SOLUTION: LATERAL POTENTIAL OF AN ORDERED DIPOLE ARRAY

Premises and conventions

SI units are used. Identical point dipoles p > 0, all pointing along +z, sit at the sites R = (ma, na, 0) of a square lattice, where m and n run over all integers. The number of dipoles per area is N = 1/a². All space is filled by one uniform dielectric of absolute permittivity ε = εr ε0. The channel plane lies at a height z > 0. The in-plane position is r = (x, y), with the origin on a dipole, and the potential is Φ(r, z).

To be shown: the mean potential jumps by

   ΔV = Np/ε

across the array, and for z > 0 the leading lateral part of the potential is

   Φ₁ = (Np/ε) [cos(2πx/a) + cos(2πy/a)] exp(−2πz/a).

To be found as well: a bound on everything that Φ₁ leaves out.

Step 1. The potential as a lattice sum

One dipole at the origin gives the potential p z / [4πε (r² + z²)^(3/2)]. Write this as (p/2ε) K(r, z), with

   K(r, z) = z / [2π (r² + z²)^(3/2)].

By superposition,

   Φ(r, z) = (p/2ε) Σ_R K(r − R, z).

For fixed z > 0 the terms fall as 1/|R|³, while the number of sites in a ring of fixed width grows as |R|. The sum therefore converges absolutely, and uniformly for r in one unit cell. It is continuous and has period a in both x and y.

Step 2. Fourier coefficients

The periodic function Φ has the Fourier coefficients

   c_G(z) = (1/a²) ∫_cell Φ(r, z) exp(−iG·r) d²r,   G = (2π/a)(m, n).

Uniform convergence permits integration term by term. Since exp(iG·R) = 1, shifting each term by its R turns the sum of integrals over cells into one integral over the whole plane:

   c_G(z) = (Np/2ε) J,   J = ∫ K(r, z) exp(−iG·r) d²r.

K depends on the length of r alone, so the axes may be turned until u runs along G and v across it. With G = |G| and b² = u² + z², the integral over v is

   ∫ K dv = (z/2π) [v / (b² √(b² + v²))] from v = −∞ to ∞
          = (z/2π)(2/b²)
          = z / [π(u² + z²)].

Replacing u by −u leaves

   J = ∫ exp(iGu) z / [π(u² + z²)] du,   u from −∞ to ∞.

Close the path with a half circle of radius ρ > z in the upper half plane. There |exp(iGu)| ≤ 1, so the arc contributes at most πρ · z/[π(ρ² − z²)], which tends to 0 as ρ → ∞. The enclosed pole is u = iz, and the residue theorem gives

   J = 2πi · exp(−Gz) · z/(π · 2iz) = exp(−Gz).

This holds for G = 0 too, where J = 1. Hence

   c_G(z) = (Np/2ε) exp(−Gz),   z > 0.

Step 3. The full series and the mean step

For z > 0 the coefficients are absolutely summable and Φ is continuous, so the Fourier series equals Φ at every r:

   Φ(r, z) = (Np/2ε) Σ_(m,n) exp[2πi(mx + ny)/a] exp[−2π√(m² + n²) z/a].

The term m = n = 0 is the lateral mean, +Np/2ε, independent of z. Each dipole potential is odd in z, so the mean below the array is −Np/2ε. The difference between the two sides is

   ΔV = Np/2ε − (−Np/2ε) = Np/ε.

Step 4. The leading lateral term

The shortest nonzero vectors G belong to (m, n) = (±1, 0) and (0, ±1). All four have length 2π/a. Their phase factors add up to

   2cos(2πx/a) + 2cos(2πy/a).

Multiplication by (Np/2ε) exp(−2πz/a) gives

   Φ₁ = ΔV [cos(2πx/a) + cos(2πy/a)] q,   q = exp(−2πz/a),

which is the stated result. Three consequences follow.

(i) Above a dipole the bracket is 2. Above a hollow, x = y = a/2, it is −2. The leading site-to-hollow difference is therefore 4qΔV.

(ii) The mean square of the bracket over a cell is 1/2 + 1/2 = 1, because the cross term averages to zero. The root-mean-square value of Φ₁ is therefore qΔV.

(iii) An increase of z by a/2π reduces Φ₁ by the factor e.

Step 5. Bound on the remaining terms

Let R₁ = Φ − ΔV/2 − Φ₁. It contains the terms with |m| + |n| ≥ 2. From 2(m² + n²) ≥ (|m| + |n|)² follows

   √(m² + n²) ≥ (|m| + |n|)/√2.

There are 4k integer pairs with |m| + |n| = k for each k ≥ 1. With s = exp(−√2 πz/a),

   |R₁| ≤ (ΔV/2) Σ_(k≥2) 4k s^k = 2ΔV s²(2 − s)/(1 − s)².

Since s² = q^√2, the ratio of this bound to qΔV tends to zero as z/a → ∞. This proves that Φ₁ is the leading lateral term at large z/a.

The whole lateral deviation from the mean obeys

   |Φ − ΔV/2| ≤ 2qΔV + 2ΔV s²(2 − s)/(1 − s)².

Both parts decrease with z: the first through q, the second because every s^k in its series decreases. At z = a the right side is 0.430 % of ΔV. For every z ≥ a the lateral deviation is thus below one hundredth of the mean step. In this sense a channel one spacing or more from the array sees the mean step almost alone.

Step 6. The site-to-hollow difference in full

At the hollow, the phase factor of the term (m, n) is (−1)^(m+n); above a dipole it is 1. Subtraction cancels the terms with m + n even and doubles those with m + n odd:

   Φ(site) − Φ(hollow) = ΔV Σ_(m+n odd) exp[−2π√(m² + n²) z/a]
                       = ΔV [4q + 8q^√5 + 4q³ + …].

The diagonal terms (±1, ±1), which are the next longest after the leading four, drop out. The first correction to 4q comes from the eight pairs (±1, ±2) and (±2, ±1).

Numerical illustration

Take a square Sr array with spacing a = 0.7 nm, separated from the channel plane by z = 0.4 nm of SiO₂. Each Sr site is represented by one point dipole of assumed moment p = 2 D pointing toward the channel. The uniform dielectric has the assumed relative permittivity εr = 3.9. The voltages below are results of this model.

Density of dipoles:
   N = 1/a² = 2.04 × 10¹⁴ cm⁻²

Mean step:
   ΔV = Np/(εr ε0) = 0.394 V

Decay factor at the channel:
   z/a = 0.571,   q = exp(−2πz/a) = 0.0276

Leading lateral potential:
   above a site      +2qΔV = +21.8 mV
   above a hollow    −2qΔV = −21.8 mV
   root mean square    qΔV = 10.9 mV

Bound on the remaining terms at any lateral position:
   |R₁| ≤ 11.1 mV

Site-to-hollow difference:
   leading term, 4qΔV      43.5 mV
   full series, m + n odd  44.6 mV

The channel plane lies closer than one spacing to the array, and the leading site-to-hollow difference is 11.0 % of the mean step. At z = a the same leading term would be 0.747 % of the step. The decay length of the leading term is a/2π = 0.111 nm.

Step 6 is illustrated by the site-to-hollow difference plotted against the height z, from the full series and from the leading term alone, with a = 0.7 nm, p = 2 D and εr = 3.9 held fixed. The two curves merge as z grows. Close to the array the full difference rises well above the leading term, and both exceed the mean step.

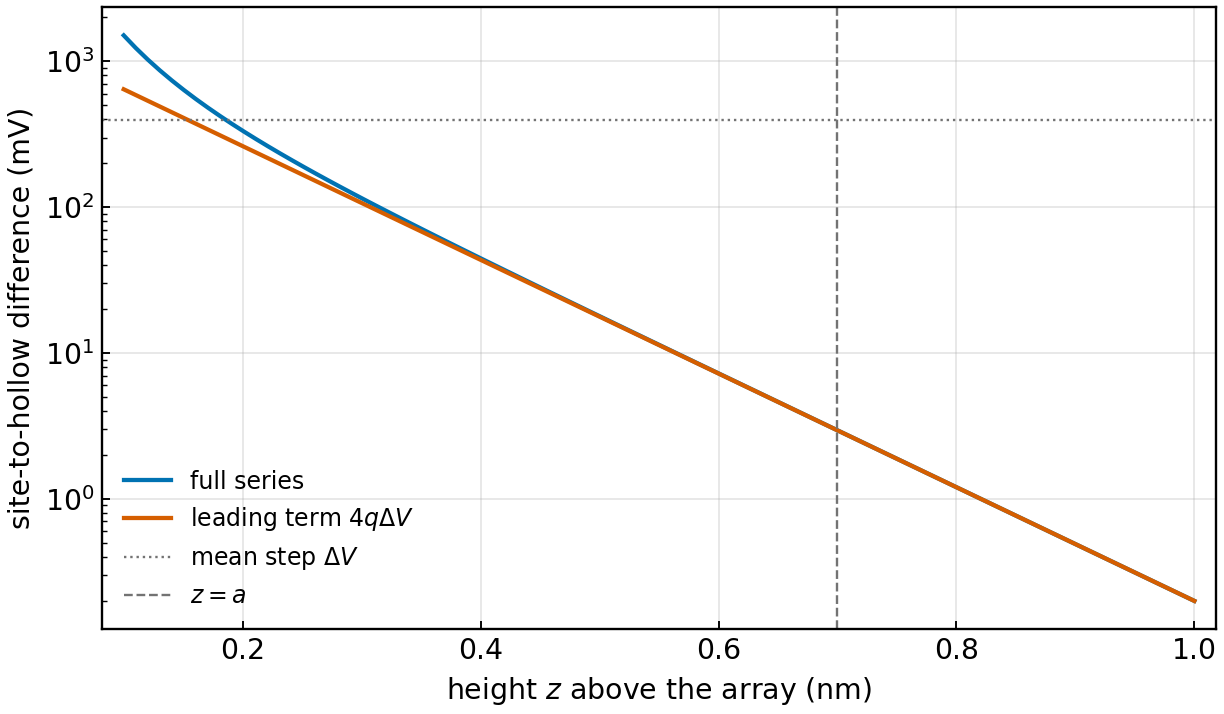

Result: at the channel the mean potential is ΔV/2 = 0.197 V relative to the array plane's zero, with a site-to-hollow difference of 44.6 mV superposed on it.